# Why do the Slater, Dugdale–MacDonald, free-volume and Barton–Stacey formulas give the same Grüneisen parameter for a power-law solid?

**Question.** The four formulas can be written as one,

$$\gamma=\frac{\tfrac12K'-\tfrac16-\tfrac f3\left(1-\tfrac13\tfrac PK\right)}{1-\tfrac{2f}{3}\tfrac PK},$$

with $f=0$ for Slater, $f=1$ for Dugdale–MacDonald, $f=2$ for the free-volume (Vashchenko–Zubarev) formula, and a constant that I assume to be $f=$ 2.35 for Barton–Stacey. At zero pressure they disagree. But when I put in an fcc lattice with inverse-power repulsion, for which $P\propto V^{-n}$, I get one number from all four, at any compression. Is that an accident? Where does the formula come from, and what happens to it at infinite pressure?

---

**Answer.** It is no accident. The part of $\gamma$ that depends on $f$ is proportional to $1-K'P/K$. This factor is zero at every pressure for a power law, and it tends to zero at infinite pressure for any solid whose $K'$ approaches a finite positive limit. Here is the whole derivation.

## 1. Premises and conventions

Let $V$ be the volume per atom and $E(V)$ the static lattice energy per atom. All derivatives are taken along the static compression curve:

$$P=-\frac{dE}{dV},\qquad K=-V\frac{dP}{dV},\qquad K'=\frac{dK}{dP}.$$

I take $K>0$ and $P\ge 0$. I assume that the crystal is compressed uniformly, with all interatomic distances scaling as $V^{1/3}$.

The vibrations are quasi-harmonic: each frequency $\omega$ depends on volume but not on temperature. The Grüneisen parameter is

$$\gamma=-\frac{d\ln\omega}{d\ln V}.$$

This is the quantity needed for thermal pressure. An oscillator has free energy $F=\tfrac12\hbar\omega+k_BT\ln(1-e^{-\hbar\omega/k_BT})$, and differentiation gives $\omega\,\partial F/\partial\omega=E_{\rm vib}$, its mean energy including the zero-point part. Its pressure is therefore $-\partial F/\partial V=\gamma E_{\rm vib}/V$. If all modes share one $\gamma$, the sum over modes gives $P_{\rm th}=\gamma E_{\rm th}/V$.

The last premise ties the frequency to the static curve:

$$\omega^2=C\,V^{1/3}\left(K-\tfrac{2f}{3}P\right),\qquad C,\,f\ \text{independent of }V. \tag{1}$$

A real frequency requires $K>2fP/3$ when $C>0$. The next section gives a vibrational model for $f=0$, 1 and 2.

## 2. What the number $f$ means

**Slater, $f=0$.** Suppose that all elastic coefficients which set the sound speeds stay in fixed proportion to $K$. Then each speed varies as $\sqrt{K/\rho}$, where $\rho=M/V$ and $M$ is the atomic mass. A mode of fixed reduced wave vector has a wave number proportional to $V^{-1/3}$. In the range of linear dispersion,

$$\omega^2\propto V^{-2/3}\,\frac{KV}{M}\propto V^{1/3}K ,$$

which is (1) with $f=0$.

**Central forces between neighbours.** Now let each atom have $z$ neighbours at distance $r$, with pair energy $\phi(r)$. Write $V=br^3$, with $b$ fixed by the structure. Each pair is shared by two atoms, so $E=\tfrac z2\phi$, and

$$P=-\frac{dE/dr}{dV/dr}=-\frac{z}{6b}\,\frac{\phi'}{r^2}.$$

Because $V\,d/dV=\tfrac r3\,d/dr$,

$$K=-\frac r3\frac{dP}{dr}=\frac13\,\frac{z}{6b}\left(\frac{\phi''}{r}-\frac{2\phi'}{r^2}\right).$$

Subtracting $2fP/3$ gives

$$K-\tfrac{2f}{3}P=\frac13\,\frac{z}{6\,b\,r}\left[\phi''+2(f-1)\frac{\phi'}{r}\right]. \tag{2}$$

Multiplication by $V^{1/3}=b^{1/3}r$ removes the factor $1/r$. Premise (1) therefore says that the effective spring constant is proportional to the square bracket in (2). The number $f$ sets the weight of the bond tension $\phi'/r$ relative to the bond stiffness $\phi''$.

- **Dugdale–MacDonald, $f=1$.** The bracket is $\phi''$. This is the spring constant for motion along the bonds, as in longitudinal vibrations of a linear chain.
- **Free volume, $f=2$.** Let one atom move while its neighbours stay fixed. A bond with unit vector $\mathbf n$ contributes stiffness $\phi''$ along $\mathbf n$ and $\phi'/r$ in each of the two perpendicular directions. In a cubic cage $\sum\mathbf n\mathbf n^{T}=\tfrac z3\mathbf 1$, so the total stiffness is $\tfrac z3(\phi''+2\phi'/r)$ in every direction. The bracket in (2) has this form at $f=2$.
- **Barton–Stacey.** With the constant assumed in the question, the weight $2(f-1)$ of the tension term is 2.70.

Under compression $P>0$ means $\phi'<0$, so for $f>1$ the tension term lowers the effective spring constant.

## 3. From the frequency to the formula

Take the logarithm of (1):

$$2\ln\omega=\ln C+\tfrac13\ln V+\ln\left(K-\tfrac{2f}{3}P\right).$$

The definitions give two derivatives,

$$\frac{dP}{d\ln V}=-K,\qquad \frac{dK}{d\ln V}=K'\frac{dP}{d\ln V}=-KK'.$$

Differentiating the logarithm with respect to $\ln V$ then yields

$$-2\gamma=\frac13+\frac{-KK'+\tfrac{2f}{3}K}{K-\tfrac{2f}{3}P}.$$

Divide by $-2$, and divide the numerator and denominator of the fraction by $K$:

$$\gamma=-\frac16+\frac{\tfrac12K'-\tfrac f3}{1-\tfrac{2f}{3}\tfrac PK}. \tag{3}$$

To put this over one denominator, write $-\tfrac16=\left(-\tfrac16+\tfrac f9\tfrac PK\right)\big/\left(1-\tfrac{2f}{3}\tfrac PK\right)$. The numerator becomes

$$\tfrac12K'-\tfrac16-\tfrac f3+\tfrac f9\tfrac PK=\tfrac12K'-\tfrac16-\tfrac f3\left(1-\tfrac13\tfrac PK\right),$$

and this is the formula in the question.

## 4. Isolating the dependence on $f$

Call the Slater value $\gamma_0=\tfrac12K'-\tfrac16$. Subtracting it from (3) gives

$$\gamma-\gamma_0=\frac{\tfrac12K'-\tfrac f3-\tfrac12K'\left(1-\tfrac{2f}{3}\tfrac PK\right)}{1-\tfrac{2f}{3}\tfrac PK}.$$

The terms $\tfrac12K'$ cancel, and what remains is

$$\gamma=\gamma_0-\frac f3\;\frac{1-K'P/K}{1-\tfrac{2f}{3}\tfrac PK}. \tag{4}$$

Two consequences can be read off.

1. At $P=0$ the formulas differ by $f/3$: $\gamma=\tfrac12K'-\tfrac16-\tfrac f3$.
2. For $f\neq0$ and a nonzero denominator, $\gamma=\gamma_0$ if and only if $K'P/K=1$. If this holds over an interval of positive pressure, then $d\ln K/d\ln P=1$, so $K=nP$ with a constant $n$. Integrating $-d\ln P/d\ln V=n$ gives $P\propto V^{-n}$. Power laws are thus the equations of state for which the choice of $f$ makes no difference over a range of pressure.

## 5. The limit of infinite pressure

Assume that compression can continue to $P\to\infty$ and that $K'$ then tends to a finite limit $K'_\infty>0$.

**The ratio $P/K$.** For any $\delta>0$ there is a pressure $P_1$ beyond which $|K'-K'_\infty|<\delta$. Integrating $K'$ from $P_1$ to $P$,

$$\left|K(P)-K(P_1)-K'_\infty(P-P_1)\right|\le\delta\,(P-P_1).$$

Divide by $P$ and let $P\to\infty$. The terms with fixed $P_1$ vanish, so $K/P$ ends up within $\delta$ of $K'_\infty$. Since $\delta$ is arbitrary,

$$\frac KP\to K'_\infty,\qquad \frac PK\to\frac1{K'_\infty}.$$

**The Grüneisen parameter.** If $2f/3\neq K'_\infty$, the denominator of (3) has a nonzero limit and the limits may be inserted directly:

$$\gamma_\infty=-\frac16+\frac{\tfrac12K'_\infty-\tfrac f3}{1-\tfrac{2f}{3}\tfrac{1}{K'_\infty}}
=-\frac16+\frac{\tfrac12K'_\infty\left(1-\tfrac{2f}{3}\tfrac{1}{K'_\infty}\right)}{1-\tfrac{2f}{3}\tfrac{1}{K'_\infty}}.$$

The brackets cancel:

$$\boxed{\;\gamma_\infty=\tfrac12K'_\infty-\tfrac16\;}\qquad \left(\tfrac{2f}{3}\neq K'_\infty\right).$$

As algebra this holds on either side of the excluded value. With $C>0$, real frequencies in the limit further require $K'_\infty>2f/3$.

**Why the excluded value matters.** Take $P=p\,(v^{-5}-v^{-3})$, where $v$ is a scaled volume and $p>0$. Then $K=p\,(5v^{-5}-3v^{-3})$ and $K'_\infty=5$. For $2f/3=5$ the leading powers cancel in (1):

$$K-5P=2p\,v^{-3},\qquad \omega^2\propto v^{1/3}\,v^{-3},\qquad \gamma=\tfrac32-\tfrac16=\tfrac43 .$$

The boxed expression would give $\tfrac52-\tfrac16=\tfrac73$. At the excluded value the subleading power decides the answer.

The plot below shows $\gamma$ from (3) for this equation of state, with $f$ held fixed along each curve; the pressure is zero at $v=1$ and grows without bound as $v\to0$. The four formulas of the question start apart and merge at $\tfrac73$ under compression, while the curve for the excluded value $f=\tfrac{15}{2}$ stays at $\tfrac43$.

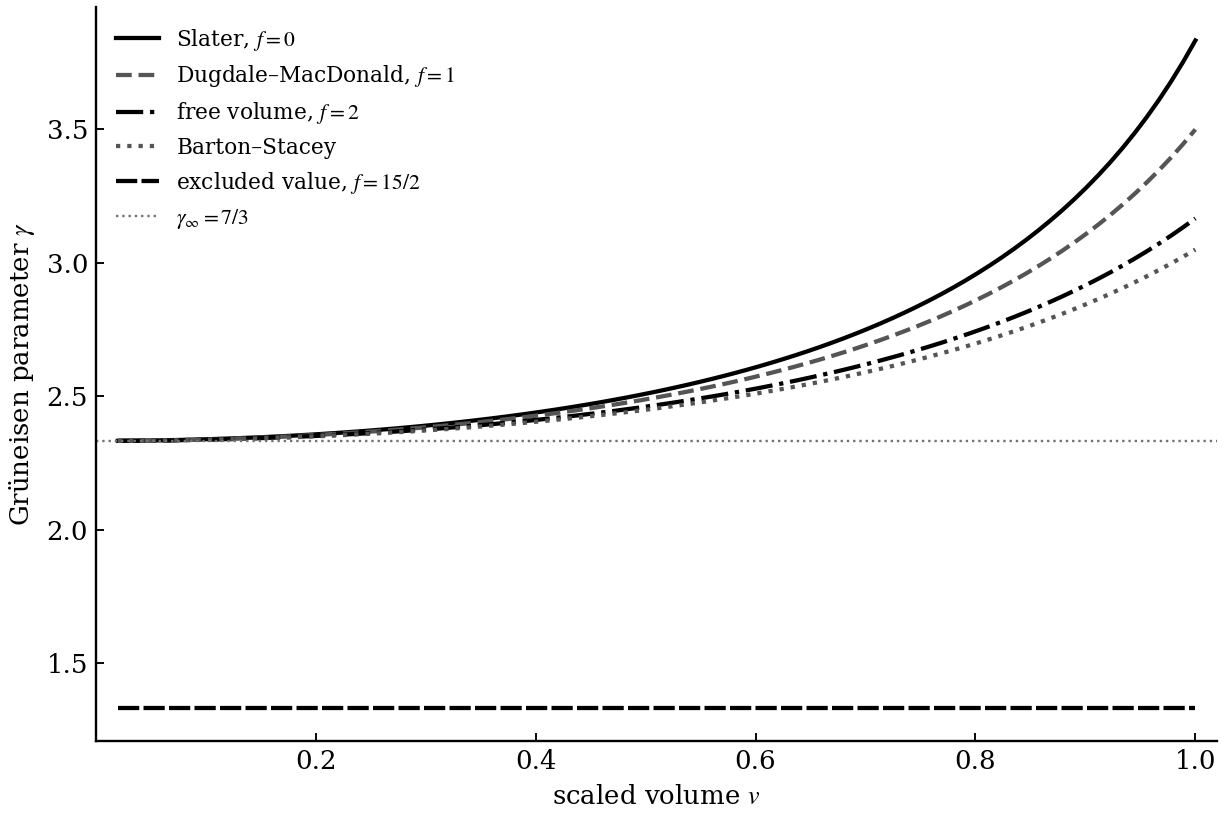

## 6. The inverse-power fcc lattice

Let $\phi(r)=\varepsilon(\sigma/r)^m$ with $m>3$, so that the lattice sum over all neighbours converges. Every distance scales with the nearest-neighbour distance $r$. Hence $E\propto r^{-m}\propto V^{-m/3}$, and

$$P=\frac m3\frac EV\propto V^{-n},\qquad n=1+\frac m3,\qquad K=nP,\qquad K'=n .$$

So $K'P/K=1$ at every pressure, and (4) gives

$$\gamma=\frac n2-\frac16=\frac m6+\frac13$$

for each $f$ with $2f/3\ne n$. Here $n>2$, while the largest $2f/3$ among the four formulas is 1.57, so none of them meets the excluded value.

**A check without premise (1).** The dynamical matrix of the lattice is

$$D_{ij}(\mathbf q)=\frac1M\sum_{\mathbf R}\left[1-\cos(\mathbf q\cdot\mathbf R)\right]\partial_i\partial_j\phi(\mathbf R).$$

At fixed reduced wave vector the cosines do not change with volume, and each second derivative scales as $r^{-(m+2)}$. Every nonzero $\omega^2$ therefore scales as $V^{-(m+2)/3}$, so every such mode has $\gamma=(m+2)/6=m/6+1/3$. This agrees with the result above. The scaling survives if the sums are restricted to a fixed set of neighbour shells.

## 7. Numerical illustration

Take a model fcc lattice in which the twelve nearest neighbours interact. The assumed parameters are $m=$ 12, $\varepsilon=$ 0.05 eV, $\sigma=$ 0.25 nm and $M=$ 50 amu. Choose $r=$ 0.24 nm.

**Static quantities.** The exponent is $n=$ 5. With $E=6\varepsilon(\sigma/r)^m$ and $V=r^3/\sqrt2$, the pressure is $P=\tfrac m3\tfrac EV=$ 32.1 GPa and the bulk modulus is $K=nP=$ 161 GPa.

**The four formulas.** With $K'=n$ and $P/K=1/n$:

| Formula | $f$ | Numerator | Denominator | $\gamma$ |
|---|---|---|---|---|
| Slater | 0 | 2.333 | 1 | 2.333 |
| Dugdale–MacDonald | 1 | 2.022 | 0.8667 | 2.333 |
| Free volume | 2 | 1.711 | 0.7333 | 2.333 |
| Barton–Stacey | 2.35 | 1.602 | 0.6867 | 2.333 |

**A vibration followed directly.** Consider the transverse mode at the zone-boundary point X, $\mathbf q=(2\pi/a)(1,0,0)$, where $a=\sqrt2\,r$ is the cubic lattice constant. Eight neighbours have $1-\cos(\mathbf q\cdot\mathbf R)=2$ and four have zero. Summing their contributions gives

$$M\omega^2=4\left(\phi''+3\frac{\phi'}{r}\right)=4m(m-2)\,\frac{\varepsilon}{r^2}\left(\frac\sigma r\right)^m .$$

At the chosen volume, $\omega/2\pi=$ 5.7654 ps$^{-1}$. When the neighbour distance is reduced to 0.238 nm, $\omega/2\pi=$ 6.1133 ps$^{-1}$. The two frequencies give

$$\gamma=-\frac{\ln(\omega_2/\omega_1)}{\ln(V_2/V_1)},$$

which is 2.333, the value in all four rows of the table. Since $K'=n$ at every compression of this lattice, it is also the model's $\gamma_\infty$.